# How trapped holes speed up a NAND cell: limits and scaling

Electrons tunnel from a conducting plane at $x=0$ into a tunnel dielectric of permittivity $\varepsilon$. Measured from the electron's energy, the bare barrier is $\phi-qFx$, with $q>0$ and $F$ the field magnitude. It ends at $\ell=\phi/(qF)$, inside the dielectric.

Premises:

- The current density on each straight line normal to the plane follows the WKB exponent, with effective mass $m$ and an unchanged prefactor.
- The injecting plane screens as a perfect conductor, and the other electrode's images are left out.
- A trapped hole at depth $d$ is smeared over a radius $a$.

At lateral distance $\rho$ the hole lowers the barrier by

$$\delta U=\frac{q^2}{4\pi\varepsilon}\left[\frac1{\sqrt{(x-d)^2+\rho^2+a^2}}-\frac1{\sqrt{(x+d)^2+\rho^2+a^2}}\right].$$

## 1. Find the dimensionless groups

Expanding $2\sqrt{2m}\,\hbar^{-1}\int\sqrt{\phi-qFx-\delta U}\,dx$ to first order gives

$$\ln\frac{J}{J_0}=\frac{\sqrt{2m}}{\hbar}\int_0^{\ell}\frac{\delta U\,dx}{\sqrt{\phi-qFx}} .$$

**Pause.** Scale lengths by $\ell$. Does the field survive in the prefactor?

It cancels. With $u=x/\ell$, $\delta=d/\ell$ and $s=\sqrt{\rho^2+a^2}/\ell$,

$$\ln\frac{J}{J_0}=\Lambda G(\delta,s),\qquad \Lambda=\frac{\sqrt{2m}}{\hbar}\frac{q^2}{4\pi\varepsilon\sqrt\phi},$$

$$G=\int_0^1\frac{k\,du}{\sqrt{1-u}},\qquad k=\frac1{\sqrt{(u-\delta)^2+s^2}}-\frac1{\sqrt{(u+\delta)^2+s^2}} .$$

The field acts through $\delta$ and $s$. Exponents add over holes, so their local enhancement factors multiply. For $N$ coincident holes the factor is $e^{N\Lambda G}$.

## 2. Near and far from the hole

**Pause.** Predict how $G$ depends on $s$ at both ends, for $0<\delta<1$.

*Near, $s\to0$.* Split $1/\sqrt{1-u}$ into its value at $u=\delta$ and a remainder. With $c=\sqrt{1-\delta}$ and $b=\sqrt{1+\delta}$, the integrals give

$$G\to\frac2c\ln\frac{8c^2\sqrt\delta}{(1+c)s}-\frac1b\ln\frac{b+1}{b-1}.$$

*Far, $s\gg1$.* The hole and its image form a dipole:

$$G\simeq\frac{8\delta}{3s^3}\left[1-\frac{1}{s^2}\left(\frac{36}{35}+\frac{3\delta^2}{2}\right)\right].$$

The logarithmic law reaches zero at

$$s_0=\frac{8c^2\sqrt\delta}{1+c}\left(\frac{b-1}{b+1}\right)^{c/(2b)},$$

so the law has failed by there, since $k>0$ keeps $G$ positive.

## 3. When does first order bend?

Define $\eta=q^2/(4\pi\varepsilon\ell\phi)$ and $\beta=2\sqrt{2m\phi}\,\ell/\hbar$, so that $\Lambda=\beta\eta/2$. The full WKB result is

$$\ln\frac{J}{J_0}=\beta\left[\frac23-\int\sqrt{1-u-N\eta k}\,du\right],$$

integrated where the root is real.

A direct second-order expansion diverges at the exit point. Use $v=u+N\eta k(u)$ as the variable instead. If $v$ increases with $u$, Lagrange inversion gives $u=v-N\eta k+\tfrac12N^2\eta^2(k^2)'-\dots$, with $k$ taken at $v$. Since $k(0)=0$, integration by parts yields

$$\ln\frac{J}{J_0}=N\Lambda G-\frac{\beta N^2\eta^2}{2}\int_0^1\frac{k\,k'}{\sqrt{1-u}}\,du+\dots$$

The steepest backward field of a smeared hole, without its image, is $2q/(3\sqrt3\cdot4\pi\varepsilon a^2)$. The image term adds a positive slope to $k$, so $v$ certainly increases if

$$a>a_N=\sqrt{\frac{2Nq}{3\sqrt3\cdot4\pi\varepsilon F}} .$$

## 4. From one line to the whole cell

Represent the cell by a disc of equal area $A$ with the cluster at its centre. Its speed factor is the average $M_N=\langle e^{N\Lambda G}\rangle$.

**Weak exponent.** $M_N-1=N\langle\Lambda G\rangle+\tfrac12N^2\langle(\Lambda G)^2\rangle+\dots$ For $a\to0$ and a cell much wider than $\ell$ and $d$, the lateral integral of $k$ is $4\pi\min(u,\delta)$. Hence $\langle\Lambda G\rangle=C/A$, with

$$C=\frac{16\pi}{3}\Lambda\ell^2\left[1-(1-\delta)^{3/2}\right]\quad(\delta\le1).$$

This is the response to the same charge spread as a uniform sheet.

**Pause.** How does $C$ scale with field?

For $\delta\ll1$, $C\simeq8\pi\Lambda\ell d\,(1-\delta/4)$, so $C\propto1/F$ to leading order. For $\delta\ge1$, $C=16\pi\Lambda\ell^2/3\propto1/F^2$. The two leading laws meet at $\delta=2/3$, or $F=2\phi/(3qd)$.

**Strong exponent.** The centre dominates. Writing $\Lambda G\simeq g_0-\kappa\rho^2/2$ there gives

$$M_N-1\simeq\frac{2\pi}{AN\kappa}e^{Ng_0},$$

$$\kappa=\frac{\Lambda}{\ell^2}\int_0^1\frac{du}{\sqrt{1-u}}\left\{\left[(u-\delta)^2+s^2\right]^{-3/2}-\left[(u+\delta)^2+s^2\right]^{-3/2}\right\}_{\rho=0}.$$

**Pause.** Which is faster: holes together or apart?

At equal depth, Hölder's inequality and the radial decrease of $G$ bound every lateral arrangement by $M_N$. Because every exponent is positive, the excess is also at least the sum of the single-hole excesses. Distant holes approach that sum; clustered holes approach $M_N$.

## 5. A 30 nm × 30 nm cell

All parameters here are assumed for a model cell: $\phi=$ 3 eV, $m=$ 0.5 electron masses, relative permittivity 4, $F=$ 1 V/nm, $d=$ 1 nm and $a=$ 0.5 nm. They give:

- $\ell=$ 3.00 nm, $\Lambda=$ 0.753 and $\eta=$ 0.0400.
- A zero of the logarithmic law at $s_0\ell=$ 2.00 nm.
- A field crossover at 2.00 V/nm.
- $a_1=$ 0.372 nm and $a_2=$ 0.526 nm. The sufficient condition of section 3 holds for one hole and fails for two, so the table includes the full WKB integral.

To turn speed into a threshold shift, assume a dielectric thickness $t=$ 8 nm and a gate coupling ratio $\alpha_G=$ 0.6. The dielectric voltage is $\alpha_G(V_G-V_T)$ plus a constant. Under a steady linear gate ramp $V_T$ follows at the ramp rate, so the tunnel current is the same with and without the cluster. Take $J_0\propto F^2e^{-B/F}$, with $B=4\sqrt{2m}\,\phi^{3/2}/(3q\hbar)$. To first order in $\ln M_N$, the tunnelling part of the threshold shift is

$$\Delta V_T=\frac{t}{\alpha_G}\,\frac{\ln M_N}{B/F^2+2/F}.$$

The trapped charge's direct electrostatic effect on $V_T$ is left out.

**Pause.** Before reading the table, guess whether three holes triple the one-hole excess.

| Coincident holes $N$ | $Ng_0$ | $M_N$, first order | $M_N$, full WKB | $\Delta V_T$ (V), full WKB |
|---|---|---|---|---|
| 1 | 2.61 | 1.07 | 1.07 | 0.0333 |
| 2 | 5.22 | 1.29 | 1.35 | 0.149 |
| 3 | 7.83 | 2.62 | 5.33 | 0.823 |

Three coincident holes give more than triple the one-hole excess, and here first order underestimates their full WKB effect. The first-order weak and strong laws meet at $N=$ 2.01, between one and three holes.

The bending of first order in section 3 appears in the local exponent $\ln(J/J_0)$, plotted against the lateral distance $\rho$ for one and three coincident holes, with $F=$ 1 V/nm, $d=$ 1 nm, $a=$ 0.5 nm and the other parameters of the model cell held fixed. For one hole the two results nearly coincide, while for three the full WKB curve rises visibly above first order near the centre. Both exponents fall off within a few nanometres, so the extra current is concentrated around the cluster.

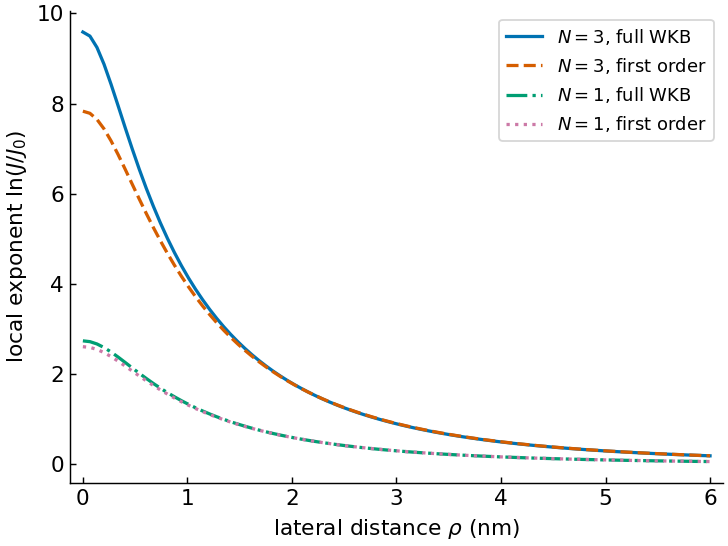

Capture or release of one hole changes $N$ by one. At fixed geometry the program speed therefore jumps between discrete levels, and the tunnelling part of the threshold shift is positive for a cell that gains a cluster.